Löwdin's spin projector in closed form and the Sanibel coefficients

1. Premises and notation

Take N particles of spin 1/2, with spin measured in units of ħ. Each particle has the orthonormal states α and β, with s_z = +1/2 and −1/2. Phases are fixed by

s₊β = α,  s₋α = β,  s₊α = 0,  s₋β = 0.

Operators of different particles commute. The total-spin operators S_z, S₊, S₋ are the sums of s_z, s₊, s₋ over all particles. They obey [S_z, S±] = ±S± and [S₊, S₋] = 2S_z, and S₋ is the adjoint of S₊. The squared total spin is written Ŝ², while a plain S is a number. It satisfies

Ŝ² = S₋S₊ + S_z(S_z + 1)    (1)

and commutes with S_z and S±. All four operators are symmetric in the particles, so they commute with every permutation.

By the theory of angular momentum, the spin space has an orthonormal basis of joint eigenstates with Ŝ² = J(J+1) and S_z = M. Here J takes the values N/2, N/2 − 1, … down to 0 or 1/2, and M runs from −J to J.

Fix one of these values of J and call it S. Let V be the subspace with M = S. It is spanned by the products of m factors α and n factors β, where

m = N/2 + S,  n = N/2 − S,  m + n = N,  m − n = 2S.    (2)

Write binom(p,q) = p!/[q!(p−q)!], taken as zero for q < 0 or q > p. The dimension of V is binom(N,n). Since J ≥ M, the spins present in V are J = S + j with j = 0, 1, …, n.

The aim is the orthogonal projector O of V onto its states with J = S, first as an operator and then through its action on one spin product.

2. The projector as a product

Define X = Ŝ² − S(S+1). By (1), X = S₋S₊ on V. On a state with J = S + j its eigenvalue is

ξ_j = (S+j)(S+j+1) − S(S+1) = j(2S+1+j).    (3)

Thus ξ₀ = 0, and ξ_j > 0 for j ≥ 1. The factor 1 − X/ξ_j annihilates the states with J = S + j and leaves those with J = S unchanged. One such factor for each unwanted spin gives Löwdin's product,

O = ∏(j=1..n) (1 − X/ξ_j).    (4)

This operator has eigenvalue 1 for J = S and eigenvalue 0 for every other J in V. It is a real polynomial in the Hermitian operator Ŝ². Hence O² = O = O†, and O commutes with permutations and with every operator that commutes with Ŝ².

3. The closed form

Step 1. Express the ladder products through X. The operator S₊^k takes V into the subspace with M = S + k. There, by (1) and (3),

S₋S₊ = Ŝ² − (S+k)(S+k+1) = X − ξ_k.

Insert this for the innermost pair of operators in S₋^(k+1) S₊^(k+1). Since X commutes with S₊, it can be moved to the right, and on V

S₋^(k+1) S₊^(k+1) = S₋^k (X − ξ_k) S₊^k = S₋^k S₊^k (X − ξ_k).

Induction from k = 0 gives, for k ≥ 1,

S₋^k S₊^k = X(X − ξ₁)…(X − ξ_(k−1)).    (5)

Step 2. Turn the product (4) into a sum. Let O_k be the product of its first k factors, so that O₀ = 1 and O_n = O. Successive partial products differ by

O_k − O_(k−1) = −(X/ξ_k) O_(k−1).

Write each of the k − 1 factors of O_(k−1) as −(X − ξ_j)/ξ_j. The signs combine to (−1)^k, and the numerators form the right side of (5):

O_k − O_(k−1) = (−1)^k S₋^k S₊^k/(ξ₁ξ₂…ξ_k).    (6)

Step 3. Evaluate the denominator with (3):

ξ₁ξ₂…ξ_k = k! (2S+2)(2S+3)…(2S+1+k) = k! (2S+1+k)!/(2S+1)!.    (7)

Step 4. Sum (6) from k = 1 to n. The left side telescopes to O − 1. The remaining 1 is the k = 0 term of the same series. Therefore, on states with M = S,

O = (2S+1)! Σ(k=0..n) (−1)^k S₋^k S₊^k/[k! (2S+1+k)!].    (8)

Three consequences follow from these steps.

(a) For k > n the operator S₊^k annihilates V, because a product in V has n factors β to raise. The sum may therefore run over all k ≥ 0, and in that form it does not contain N.

(b) The series cut off after the term k = K equals O_K. It removes the spins S + 1, …, S + K and preserves the component with spin S.

(c) The premise M = S cannot be dropped. A state with J = M < S is annihilated by S₊, so the series (8) returns it unchanged, whereas a projector onto spin S must annihilate it.

4. Action on a spin product

Take the product

Θ = α(1)…α(m) β(m+1)…β(N),

abbreviated α^m β^n. Call particles 1, …, m the first group and the other n particles the second group. A flip is the replacement of α by β in the first group, or of β by α in the second.

Every product in V has m factors α, so it differs from Θ by equally many flips in the two groups. Let T_k be the sum, with unit coefficients, of all products with k flips in each group. Since n ≤ m, k runs from 0 to n, and T₀ = Θ. Each product in V occurs in one T_k, once. Distinct products are orthonormal, so the T_k are mutually orthogonal and

⟨T_k|T_k⟩ = binom(m,k) binom(n,k).    (9)

Step 1. Apply the raising operators. The s₊(i) commute, and the square of each is zero. In the expansion of S₊^l, each set of l distinct particles therefore appears in l! orders, and terms with a repeated particle vanish. Thus S₊^l Θ is l! times the sum, over all sets L of l particles of the second group, of the product with L raised. In the same way S₋^l acting on a product gives l! times the sum over all ways of lowering l of its factors α.

Step 2. Count the routes to a given final product. Let its flips be a set P of k particles in the first group and a set Q of k particles in the second. The raised set L must contain Q. Once L is chosen, the lowered set is fixed: it consists of P and the l − k members of L outside Q, and so has the required size l. The members of L outside Q can be chosen from the n − k remaining particles of the second group in binom(n−k, l−k) ways. This count depends on k but not on P or Q. Hence

S₋^l S₊^l Θ = (l!)² Σ(k=0..l) binom(n−k, l−k) T_k.    (10)

Step 3. Insert (10) in (8), with l as the index of the series, and exchange the two finite sums:

OΘ = Σ(k=0..n) C_k T_k,

C_k = (2S+1)! Σ(l=k..n) (−1)^l binom(n−k, l−k) l!/(2S+1+l)!.    (11)

Step 4. Sum (11) with Euler's beta integral. For integers p, q ≥ 0,

∫₀¹ x^p (1−x)^q dx = p! q!/(p+q+1)!.    (12)

The choice p = l, q = 2S gives

(2S+1)! l!/(2S+1+l)! = (2S+1) ∫₀¹ x^l (1−x)^(2S) dx.

Under the integral, the binomial theorem gives

Σ(l=k..n) binom(n−k, l−k) (−x)^l = (−x)^k (1−x)^(n−k).

The powers of 1 − x combine through 2S + n = m, so that

C_k = (−1)^k (2S+1) ∫₀¹ x^k (1−x)^(m−k) dx.    (13)

Step 5. Use (12) again, with p = k and q = m − k. The integral is k!(m−k)!/(m+1)!. The result is

O α^m β^n = Σ(k=0..n) C_k T_k,

C_k = (−1)^k (2S+1)/[(m+1) binom(m,k)],  m = N/2 + S.    (14)

The C_k are the Sanibel coefficients for M = S. Equation (14) holds for any N and any allowed S, with the phases of section 1. Any other product in V is a permutation of Θ. Since O commutes with permutations, its projection has the same coefficients, with the groups redefined as its α particles and its β particles.

5. Consequences of the coefficients

Spin purity. A product with M = S + 1 has, for some k between 0 and n − 1, k factors β in the first group and k + 1 factors α in the second. Under S₊ it arises from T_k in k + 1 ways, one for each of its α factors in the second group. It arises from T_(k+1) in m − k ways, one for each of its α factors in the first group. Its coefficient in S₊OΘ is therefore

(k+1) C_k + (m−k) C_(k+1).

Equation (14) gives C_(k+1)/C_k = −(k+1)/(m−k), so this coefficient vanishes. Then S₊OΘ = 0, and (1) confirms the eigenvalue S(S+1) of Ŝ².

Norm. From O†O = O and ⟨Θ|T_k⟩ = 0 for k ≥ 1,

⟨OΘ|OΘ⟩ = ⟨Θ|O|Θ⟩ = C₀ = (2S+1)/(m+1).    (15)

Thus C₀ is the weight of spin S in the product Θ, and OΘ/√C₀ is normalised. With (9), the same statement reads Σ binom(m,k) binom(n,k) C_k² = C₀.

Number of spin functions. The trace of a projector is the dimension f of its range. Every diagonal element of O in the product basis equals C₀, by permutation symmetry. Hence

f = binom(N,n) (2S+1)/(m+1) = binom(N,n) − binom(N,n−1).    (16)

The second form follows from binom(N,n−1) = binom(N,n) n/(m+1) and m + 1 − n = 2S + 1.

Integral form. For 0 ≤ x ≤ 1 put u = √(1−x) and v = √x, and define the rotated spin states

α′ = uα + vβ,  β′ = uβ − vα.

Let Θ(x) = α′^m β′^n and expand it in products of α and β. A product with k flips in each group carries the factor

u^(m−k) v^k · u^(n−k) (−v)^k = (−1)^k x^k (1−x)^(N/2−k).

Multiplication by (1−x)^S turns the last exponent into m − k, which reproduces the signed integrand of (13). With Π the orthogonal projector of the whole spin space onto V,

OΘ = (2S+1) ∫₀¹ (1−x)^S Π Θ(x) dx.    (17)

The sum over binom(N,n) products has become an integral over a single product.

6. Singlet projection of a determinant with paired orbitals

Now let the particles be electrons and take S = 0, so that m = n = N/2. Equation (14) becomes

C_k = (−1)^k/[(n+1) binom(n,k)].    (18)

Take two sets of n spatial orbitals, a_j and b_j, with

⟨a_i|a_j⟩ = ⟨b_i|b_j⟩ = δ_ij,  ⟨a_i|b_j⟩ = λδ_ij,  0 < λ ≤ 1.    (19)

Let D be the Slater determinant of the spin orbitals a₁α, …, a_nα, b₁β, …, b_nβ, in this order and with the prefactor 1/√(N!). These spin orbitals are orthonormal, so D is normalised, and it has M = 0.

D is the antisymmetrised product of a spatial function and Θ. The antisymmetriser is a sum of permutations and commutes with O. The projector may therefore act on Θ first:

OD = Σ(k=0..n) C_k D_k.    (20)

Here D_k is the sum of all determinants in which k of the a orbitals carry β and k of the b orbitals carry α. The order of the spatial orbitals is the same as in D.

The overlap of two Slater determinants is the determinant of the overlaps of their spin orbitals. Reorder both determinants in the same way, into pairs (a_j, b_j); the two signs cancel. By (19) the overlap matrix then splits into 2 × 2 blocks, one for each pair. Matrices are written row by row, with rows belonging to D. There are three cases.

Neither orbital of the pair is flipped. The block is the unit matrix, with determinant 1.

Both are flipped. The block is [[0, λ], [λ, 0]], with determinant −λ².

One is flipped. The two orbitals then have the same spin, one row of the block vanishes, and the determinant is 0.

A term of D_k thus contributes when its flips fill k whole pairs, and there are binom(n,k) such terms:

⟨D|D_k⟩ = binom(n,k) (−λ²)^k.    (21)

The signs and the binomial coefficients cancel against those of (18). The singlet weight of D is

w = ⟨D|O|D⟩ = (1 + λ² + λ⁴ + … + λ^(2n))/(n+1).    (22)

At λ = 1 the weight is 1, so D is a singlet. As λ → 0 it tends to 1/(n+1), the value (15) for a bare spin product.

Let H be a Hamiltonian that commutes with all components of the total spin. Then OHO = HO on states with M = 0, and the energy of the projected state is

E = ⟨OD|H|OD⟩/⟨OD|OD⟩ = ⟨D|HO|D⟩/w.

Insert (17) with S = 0. The projector Π commutes with H and leaves D unchanged, so it drops out:

E = (1/w) ∫₀¹ ⟨D|H|D(x)⟩ dx.    (23)

D(x) is the single determinant of the spin orbitals a_jα′ and b_jβ′.

7. Alternant orbitals of a six-site ring

Model the π system of benzene by six electrons on a ring of sites r = 0, …, 5, with one orthonormal orbital |r⟩ per site and r counted modulo 6. Take the Hubbard Hamiltonian

H = Σ_i h(i) + U Σ_r ν_rα ν_rβ,  h|r⟩ = −t(|r+1⟩ + |r−1⟩),    (24)

with t > 0 and U > 0. The site energy is the zero of energy, and ν_rα, ν_rβ are the occupation numbers of site r for the two spins. With ν_r = ν_rα + ν_rβ, the product ν_rα ν_rβ equals ν_r(ν_r − 1)/2. Both terms of H are therefore independent of spin, and (23) applies with n = 3.

The eigenfunctions and eigenvalues of h are

φ_j(r) = exp(iπjr/3)/√6,  ε_j = −2t cos(πj/3).

Label the three pairs by the bonding orbitals j = 0, 1, −1. Their energies are −2t, −t, −t, with sum −4t. Each has an antibonding partner φ_(j+3)(r) = (−1)^r φ_j(r), of energy −ε_j. Mix each bonding orbital with its partner through one common angle θ, with 0 ≤ θ < π/4:

a_j = cos θ φ_j + sin θ φ_(j+3),

b_j = cos θ φ_j − sin θ φ_(j+3).    (25)

These are the alternant orbitals. The six φ are orthonormal, so (19) holds with λ = cos²θ − sin²θ = cos 2θ. The matrix of h is diagonal in j, with

⟨a_j|h|a_j⟩ = ⟨b_j|h|b_j⟩ = λε_j,  ⟨a_j|h|b_j⟩ = ε_j.    (26)

On the sites, a_j(r) = A_r φ_j(r) and b_j(r) = B_r φ_j(r), where

A_r = cos θ + (−1)^r sin θ,  B_r = cos θ − (−1)^r sin θ,  A_r B_r = λ.

For θ > 0 the a orbitals are thus larger on the even sites and the b orbitals on the odd sites.

Use Löwdin's rules for non-orthogonal determinants. Let D and D′ be built from spin orbitals χ_p and χ′_q, and let the overlap matrix Ω_pq = ⟨χ_p|χ′_q⟩ be invertible. With η_pq = ⟨χ_p|h|χ′_q⟩, the rules give

⟨D|D′⟩ = det Ω,

⟨D|Σ_i h(i)|D′⟩ = det Ω · tr(Ω⁻¹η),

⟨D|ν_rα ν_rβ|D′⟩ = det Ω · det ρ(r).    (27)

Here ρ(r) is the 2 × 2 transition density on site r, with spin indices σ and τ:

ρ_στ(r) = Σ_pq χ′_q(r,σ) (Ω⁻¹)_qp χ_p(r,τ)*.

Its determinant is the direct term minus the exchange term. Apply (27) to D′ = D(x), one factor at a time.

Overlap. For each pair the rows are (a_jα, b_jβ) and the columns are (a_jα′, b_jβ′). All three blocks of Ω equal

ω = [[u, −vλ], [vλ, u]],  Δ = det ω = 1 − x + λ²x.    (28)

Since λ > 0, Δ is positive on the whole interval, and

ω⁻¹ = [[u, vλ], [−vλ, u]]/Δ,  det Ω = Δ³.

Δ is linear in x and runs from 1 to λ². For an integer p ≥ 0, therefore,

∫₀¹ Δ^p dx = (1 + λ² + … + λ^(2p))/(p+1).    (29)

For p = 3 this reproduces the weight (22), which was obtained from the Sanibel sum.

Hopping term. By (26) the block of η for pair j is ε_j [[uλ, −v], [v, uλ]]. Multiplied from the left by ω⁻¹, it has two equal diagonal elements ε_j λ(u² + v²)/Δ = ε_j λ/Δ. Summing over the three pairs gives

tr(Ω⁻¹η) = 2(−4t)λ/Δ = −8tλ/Δ.    (30)

Repulsion term. Each pair contributes to ρ(r) the same matrix times |φ_j(r)|² = 1/6. The three pairs together give

ρ(r) = (1/2) [[uA_r, −vB_r], [vA_r, uB_r]] ω⁻¹ [[A_r, 0], [0, B_r]].

The three matrices have determinants A_r B_r = λ, 1/Δ and λ. Hence, on every site,

det ρ(r) = λ²/(4Δ).    (31)

Energy. Insert (30) and (31) in (27) and add the six sites:

⟨D|H|D(x)⟩ = Δ² E_D,  E_D = −8tλ + (3/2)Uλ².    (32)

At x = 0 one has D(x) = D and Δ = 1, so E_D is the energy of the unprojected determinant. Integrate (32) by (29) with p = 2, and divide by w as in (23):

E = G(λ) E_D,

G(λ) = (4/3)(1 + λ² + λ⁴)/(1 + λ² + λ⁴ + λ⁶).    (33)

The same integration applied to (31) gives the probability d that a given site is doubly occupied in the projected state:

d = λ² G(λ)/4.    (34)

At λ = 1 the two sets of orbitals coincide and G = 1. Both energies then equal that of the closed-shell determinant, E_c = −8t + 3U/2, and d = 1/4.

The two energies behave differently as λ falls below 1. The unprojected slope is dE_D/dλ = −8t + 3Uλ. For U ≤ 8t/3 it is negative for all λ < 1, so the best unprojected determinant of the family (25) is the closed shell.

For the projected state, the logarithmic derivative of G at λ = 1 is 6/3 − 12/4 = −1. The product rule then gives, at λ = 1,

dE/dλ = (−8t + 3U) − (−8t + 3U/2) = 3U/2.    (35)

This slope is positive. For every U > 0, the projected energy therefore drops below E_c when λ is lowered slightly from 1.

8. Numerical illustration: the benzene model

For N = 6 and S = 0, the space V has dimension 20, and (16) gives f = 5 singlets. With the particles in the order 1, …, 6,

T₀ = αααβββ,

T₁ = (βαα + αβα + ααβ)(αββ + βαβ + ββα),

T₂ = (αββ + βαβ + ββα)(βαα + αβα + ααβ),

T₃ = βββααα.

Equation (18) gives

OΘ = (1/4)T₀ − (1/12)T₁ + (1/12)T₂ − (1/4)T₃.

Assume the model parameters t = 2.5 eV and U = 5 eV. The numbers below belong to this model. Since U < 8t/3, the best unprojected determinant of the family is the closed shell, with E_c = −12.50 eV.

Minimising (33) over λ gives λ = 0.817, that is, a mixing angle θ = 17.6°. At this λ, (18) and (21) give the following contributions to the singlet weight.

k = 0:  C₀ = 1/4,  ⟨D|D₀⟩ = 1,  product 1/4

k = 1:  C₁ = −1/12,  ⟨D|D₁⟩ = −2.00,  product 0.167

k = 2:  C₂ = 1/12,  ⟨D|D₂⟩ = 1.34,  product 0.111

k = 3:  C₃ = −1/4,  ⟨D|D₃⟩ = −0.297,  product 0.074

The products add to w = 0.603.

Before projection this determinant has the energy E_D = −11.33 eV, which lies above E_c. Projection multiplies it by G = 1.169 and gives the singlet energy

E = −13.25 eV.

By the variational principle, E is an upper bound to the lowest singlet energy of (24). The projected state has a double occupancy d = 0.195 per site, against 1/4 in the closed shell, and its energy lies 0.747 eV below E_c.

How does the energy change as the two sets of orbitals move apart, with and without projection? The plot shows E_D from (32) and E from (33) against the overlap λ, for t = 2.5 eV and U = 5 eV. Both equal E_c at λ = 1, but as λ is lowered E_D rises steadily, whereas E first falls to its minimum at λ = 0.817 and only then rises.

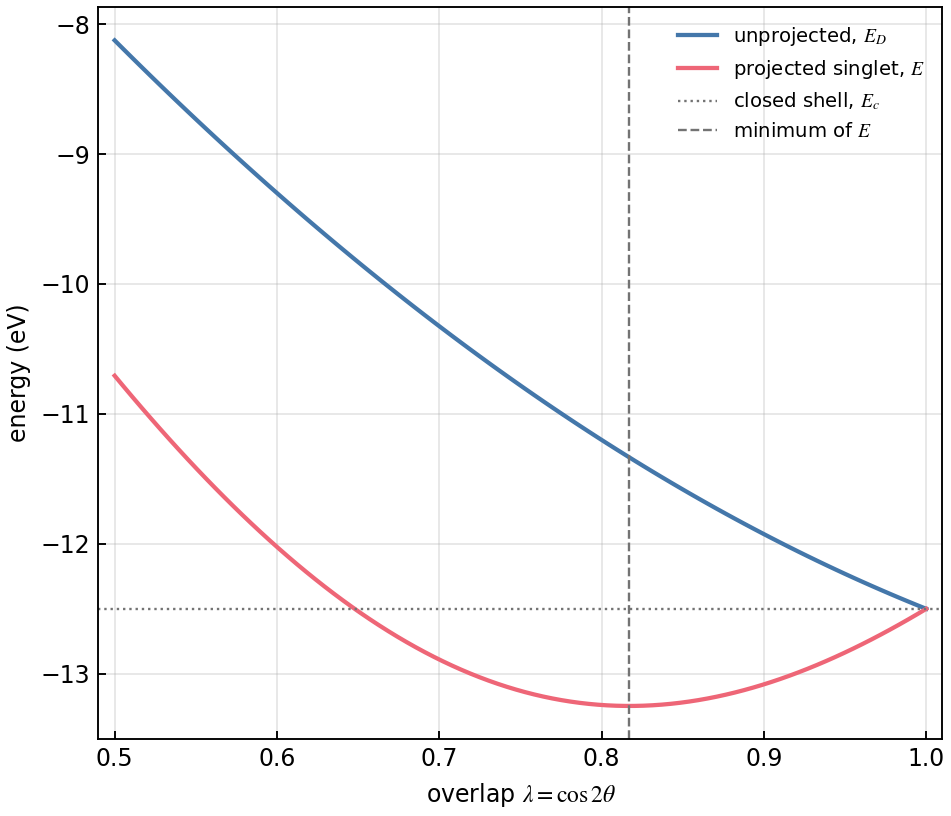

